# Surface area and volume of particles that follow the ISO size law

## Question

Packaging air is held at the ISO 8 limit. The number of particles per volume of air with diameter greater than $d$ is

$$N(d)=K\,d^{-s},\qquad d_1\le d\le d_2 ,$$

with $s=$ 2.08, $d_1=$ 0.5 µm and $d_2=$ 10 µm.

(a) Find the size density of the particles.
(b) Derive the total surface area and the total volume, per volume of air, of the particles between $d_1$ and $d_2$.
(c) Treat the exponents at which the formulas take the form $0/0$.
(d) Show in what sense the area is almost logarithmic in $d_2/d_1$.
(e) Show in what sense the volume is set by the largest sizes.
(f) Evaluate the results for the ISO 8 air.

## Premises and conventions

1. **Size law.** The power law holds over the whole interval from $d_1$ to $d_2$, with $K>0$ and $s>0$. $N$ is a mean concentration and is treated as a smooth function of $d$. It follows that "greater than $d$" and "at least $d$" give the same $N$.
2. **Shape.** Each particle is a sphere whose geometric diameter is the $d$ of the size law. Its surface area is $\pi d^2$ and its volume is $\pi d^3/6$. "Area" means the full surface of the sphere, not its projected cross-section.
3. **Normalisation.** For ISO class $M$ the law reads

$$N(d)=C_0\left(\frac{d}{d_0}\right)^{-s},\qquad C_0=10^{M}\ \mathrm{m^{-3}},$$

with $d_0=$ 0.1 µm. Comparison with $K\,d^{-s}$ gives $K=C_0d_0^{\,s}$. The constant $K$ therefore has the dimension (length)$^{s}$/(volume of air), and its numerical value depends on the unit chosen for $d$.

The symbols $A$ and $V$ denote particle area and particle volume per volume of air.

## (a) Size density

The particles with diameters between $d$ and $d+\delta$ are those counted in $N(d)$ but not in $N(d+\delta)$. Their concentration is $N(d)-N(d+\delta)$. Division by $\delta$ and the limit $\delta\to0$ give the size density

$$n(d)=-\frac{dN}{dd}=sK\,d^{-s-1}.$$

The minus sign makes $n$ positive, because $N$ falls as $d$ rises. Integration returns the concentration of particles in the interval:

$$\int_{d_1}^{d_2}n(x)\,dx=K\left(d_1^{-s}-d_2^{-s}\right)=N(d_1)-N(d_2).$$

## (b) Area and volume

**From a sum over particles to an integral.** Divide the interval into narrow slices. In a slice from $x$ to $x+\delta$, each particle has an area between $\pi x^2$ and $\pi(x+\delta)^2$. The area contributed by the slice therefore lies between

$$\pi x^2\,[N(x)-N(x+\delta)]\quad\text{and}\quad \pi(x+\delta)^2\,[N(x)-N(x+\delta)].$$

Summed over all slices, both bounds tend to the same integral as the slices shrink, because $x^2$ and $n(x)$ are continuous on the interval. The same argument holds for the volume, with $\pi x^3/6$ in place of $\pi x^2$. Hence

$$A=\pi\int_{d_1}^{d_2}x^2n(x)\,dx,\qquad V=\frac{\pi}{6}\int_{d_1}^{d_2}x^3n(x)\,dx .$$

**One integral for both.** Define the moment of order $p$ by

$$M_p=\int_{d_1}^{d_2}x^p\,n(x)\,dx=sK\int_{d_1}^{d_2}x^{p-s-1}\,dx .$$

For $p\ne s$ an antiderivative of $x^{p-s-1}$ is $x^{p-s}/(p-s)$, so

$$M_p=\frac{sK}{p-s}\left(d_2^{\,p-s}-d_1^{\,p-s}\right).$$

**Check by a second route.** Integration by parts with $n=-dN/dx$ uses the cumulative law directly:

$$M_p=d_1^{\,p}N(d_1)-d_2^{\,p}N(d_2)+p\int_{d_1}^{d_2}x^{p-1}N(x)\,dx .$$

Inserting $N=Kx^{-s}$ gives

$$M_p=K\left(d_2^{\,p-s}-d_1^{\,p-s}\right)\left(\frac{p}{p-s}-1\right).$$

The last bracket equals $s/(p-s)$, and the earlier result is recovered.

**Results.** Setting $p=2$ and reversing the signs of numerator and denominator gives the area. Setting $p=3$ gives the volume:

$$\boxed{A=\frac{\pi K s}{s-2}\left(d_1^{\,2-s}-d_2^{\,2-s}\right)}\qquad (s\neq2)$$

$$\boxed{V=\frac{\pi K s}{6(3-s)}\left(d_2^{\,3-s}-d_1^{\,3-s}\right)}\qquad (s\neq3)$$

Since $K$ has the dimension (length)$^{s}$/(volume of air), $A$ is an area per volume of air and $V$ is a volume per volume of air.

## (c) The exceptional exponents

If $p=s$, the integrand of $M_p$ is $sK/x$. Direct integration gives

$$A=2\pi K\ln\frac{d_2}{d_1}\quad(s=2),\qquad V=\frac{\pi K}{2}\ln\frac{d_2}{d_1}\quad(s=3).$$

The boxed formulas tend to these values. To see this for the area, write $\varepsilon=s-2$ and $L=\ln(d_2/d_1)$. Then

$$\frac{d_1^{-\varepsilon}-d_2^{-\varepsilon}}{\varepsilon}=d_1^{-\varepsilon}\,\frac{1-e^{-\varepsilon L}}{\varepsilon}\;\longrightarrow\;L\qquad(\varepsilon\to0),$$

because $e^{-\varepsilon L}=1-\varepsilon L+O(\varepsilon^2)$ and $d_1^{-\varepsilon}\to1$ for a fixed numerical value of $d_1$. The volume follows in the same way with $3-s$ as the small quantity.

## (d) Why the area is almost logarithmic

**Equal ratios of diameter.** Compare the interval from $x$ to $rx$ with the next one, from $rx$ to $r^2x$, where $r>1$. Every diameter in the second interval is $r$ times a diameter in the first. The moment formula contains the diameters as powers $p-s$, so

$$\frac{M_p(rx,\,r^2x)}{M_p(x,\,rx)}=r^{\,p-s}.$$

For the area, $p=2$ and the factor is $r^{-\varepsilon}$. At $\varepsilon=0$ equal ratios of diameter would carry equal areas, which is the logarithmic law of part (c). For $s=$ 2.08 the factor per decade of diameter is 0.832, so each decade carries somewhat less area than the decade below it.

**The total area.** Let $g=\sqrt{d_1d_2}$ be the geometric mean of the limits. Then $d_1=g\,e^{-L/2}$ and $d_2=g\,e^{L/2}$. With $u=\varepsilon L/2$,

$$d_1^{-\varepsilon}-d_2^{-\varepsilon}=g^{-\varepsilon}\left(e^{u}-e^{-u}\right)=2g^{-\varepsilon}\sinh u .$$

Division by $\varepsilon=2u/L$ turns the area into

$$A=A_{\log}\,\frac{\sinh u}{u},\qquad A_{\log}=\pi K s\,g^{\,2-s}\ln\frac{d_2}{d_1}.$$

This is the boxed area in another form, with no approximation made. The quantity $A_{\log}$ is a logarithm of the size ratio times the value of $\pi Ks\,x^{2-s}$ at the geometric mean diameter.

**Bound on the correction.** The series of the hyperbolic sine is

$$\frac{\sinh u}{u}=\sum_{k=0}^{\infty}\frac{u^{2k}}{(2k+1)!}.$$

Its terms are non-negative and the first is 1, so the sum is at least 1. For an upper bound, note that $(2k+1)!\ge 6^k\,k!$. This is an equality at $k=0$. In the step from $k$ to $k+1$ the left side is multiplied by $(2k+2)(2k+3)=2(k+1)(2k+3)$, which is at least the factor $6(k+1)$ on the right. Therefore

$$1\le\frac{A}{A_{\log}}\le\sum_{k=0}^{\infty}\frac{1}{k!}\left(\frac{u^2}{6}\right)^k=e^{u^2/6}.$$

The correction starts at second order in $u=(s-2)L/2$. The area is thus close to logarithmic when the product of $s-2$ and $\ln(d_2/d_1)$ is small. The prefactor $g^{2-s}$ still varies slowly when a limit is moved.

## (e) Why the largest sizes set the volume

**Equal ratios of diameter.** For the volume, $p=3$, and the factor between successive intervals is $r^{3-s}$. It exceeds 1 for $s<3$. For $s=$ 2.08 each decade of diameter carries 8.32 times the volume of the decade below it.

**Division at the geometric mean.** Take $r=\sqrt{d_2/d_1}$. The intervals from $d_1$ to $g$ and from $g$ to $d_2$ then have the same ratio $r$, and the upper moment is $r^{p-s}$ times the lower one. The share of $M_p$ that lies above $g$ is

$$f_p=\frac{r^{\,p-s}}{1+r^{\,p-s}}=\frac{1}{1+r^{\,s-p}} .$$

The choices $p=0$, $p=2$ and $p=3$ give the shares of number, area and volume. For $2<s<3$ the share of number and the share of area are below one half, and the share of volume is above one half.

**Median diameter by volume.** Let half of the volume lie below $d_V$. The boxed volume formula, applied to the two parts, gives

$$d_V^{\,3-s}-d_1^{\,3-s}=d_2^{\,3-s}-d_V^{\,3-s},$$

and therefore

$$d_V=\left(\frac{d_1^{\,3-s}+d_2^{\,3-s}}{2}\right)^{1/(3-s)} .$$

The share of the particles, by number, that carries the upper half of the volume is

$$\phi=\frac{d_V^{-s}-d_2^{-s}}{d_1^{-s}-d_2^{-s}} .$$

**Response to the upper limit.** Differentiate the boxed formulas with respect to $\ln d_2$ at fixed $d_1$, and divide by $A$ or $V$:

$$\frac{\partial\ln A}{\partial\ln d_2}=\frac{s-2}{(d_2/d_1)^{s-2}-1},\qquad
\frac{\partial\ln V}{\partial\ln d_2}=\frac{3-s}{1-(d_1/d_2)^{3-s}} .$$

As $d_2/d_1$ grows with $2<s<3$, the first expression tends to 0 and the second to $3-s$. The total area then approaches a finite value, while the volume grows without bound as $d_2^{\,3-s}$. The volume is in this sense controlled by the upper limit.

## (f) ISO 8 packaging air

**Data.** $M=8$, $s=$ 2.08, $d_0=$ 0.1 µm, $d_1=$ 0.5 µm and $d_2=$ 10 µm. The air is taken to lie at the class limit at every diameter of the interval, and the size law is extended to $d_2$ as a premise. The results belong to this model air.

**Working form.** Inserting $K=C_0d_0^{\,s}$ and $\rho_i=d_i/d_0$ removes fractional powers of units:

$$A=\frac{\pi s\,C_0d_0^2}{s-2}\left(\rho_1^{\,2-s}-\rho_2^{\,2-s}\right),\qquad
V=\frac{\pi s\,C_0d_0^3}{6(3-s)}\left(\rho_2^{\,3-s}-\rho_1^{\,3-s}\right).$$

**Number.** With $\rho_1=$ 5 and $\rho_2=$ 100, the law gives $N(d_1)=$ 3.52 × 10⁶ m⁻³ and $N(d_2)=$ 6920 m⁻³. The difference, 3.51 × 10⁶ m⁻³, is the concentration of particles in the interval.

**Area.** The two powers are $\rho_1^{2-s}=$ 0.87919 and $\rho_2^{2-s}=$ 0.69183. The area is

$A=$ 15.3 mm² per m³ of air.

The logarithmic form has $u=$ 0.120 and gives $A_{\log}=$ 15.3 mm² per m³. The full result exceeds it by 0.24 percent.

**Volume.** The two powers are $\rho_2^{3-s}=$ 69.18 and $\rho_1^{3-s}=$ 4.396. The volume is

$V=$ 7.67 × 10⁶ µm³ per m³ of air.

**Where number, area and volume lie.** The geometric mean diameter is $g=$ 2.24 µm, and the shares $f_p$ are as follows.

| Quantity | Share below $g$ (percent) | Share above $g$ (percent) |
|---|---|---|
| Number | 95.8 | 4.25 |
| Area | 53.0 | 47.0 |
| Volume | 20.1 | 79.9 |

The median diameter by volume is $d_V=$ 5.03 µm. The particles above it carry half of the volume and make up $\phi=$ 0.62 percent of the number in the interval.

The plot below shows the shares of number, area and volume that lie below a diameter $d$, for $s=$ 2.08 and the fixed limits $d_1=$ 0.5 µm and $d_2=$ 10 µm. On the logarithmic diameter axis the area curve is nearly straight, while the number accumulates mostly at the small diameters and the volume mostly at the large ones. The volume curve crosses one half at $d_V$, well above $g$.

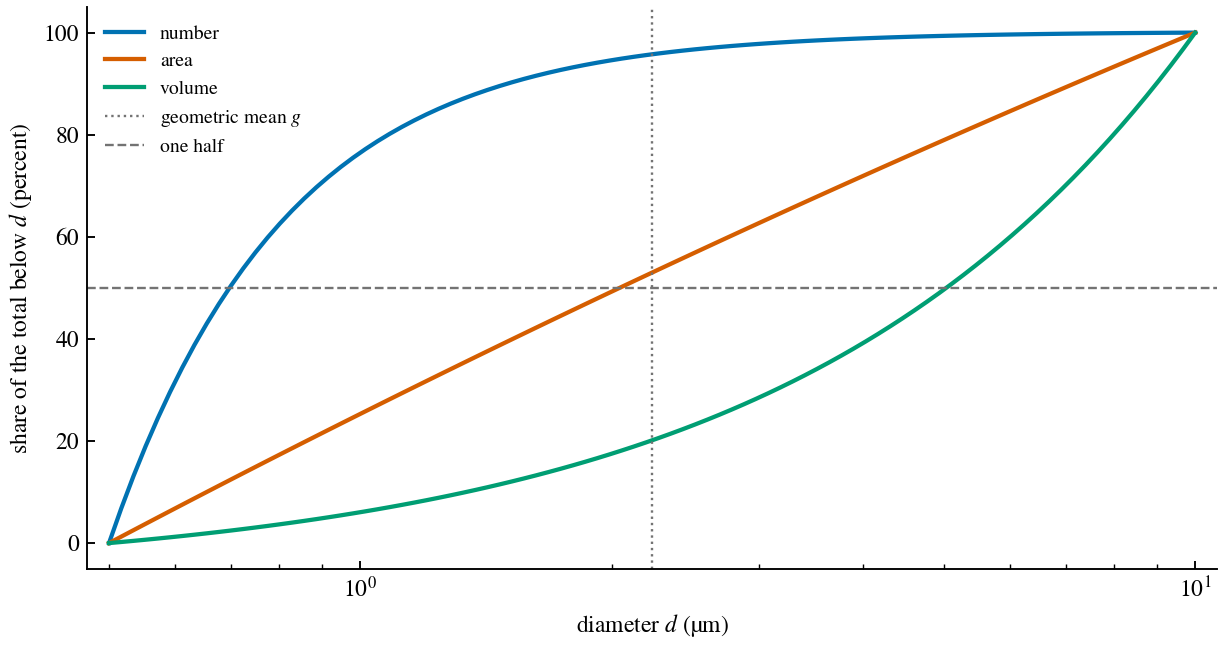

**Effect of the upper limit.** The logarithmic derivatives with respect to $d_2$ are 0.295 for the area and 0.982 for the volume. A small relative increase of $d_2$ thus raises the volume by nearly the same relative amount, and the area by less than a third of that amount.

**Answer.** Between 0.5 µm and 10 µm, the model ISO 8 air carries 15.3 mm² of particle surface and 7.67 × 10⁶ µm³ of particle volume per cubic metre. The area is divided almost evenly between the two halves of the logarithmic size range, while 79.9 percent of the volume lies in the upper half.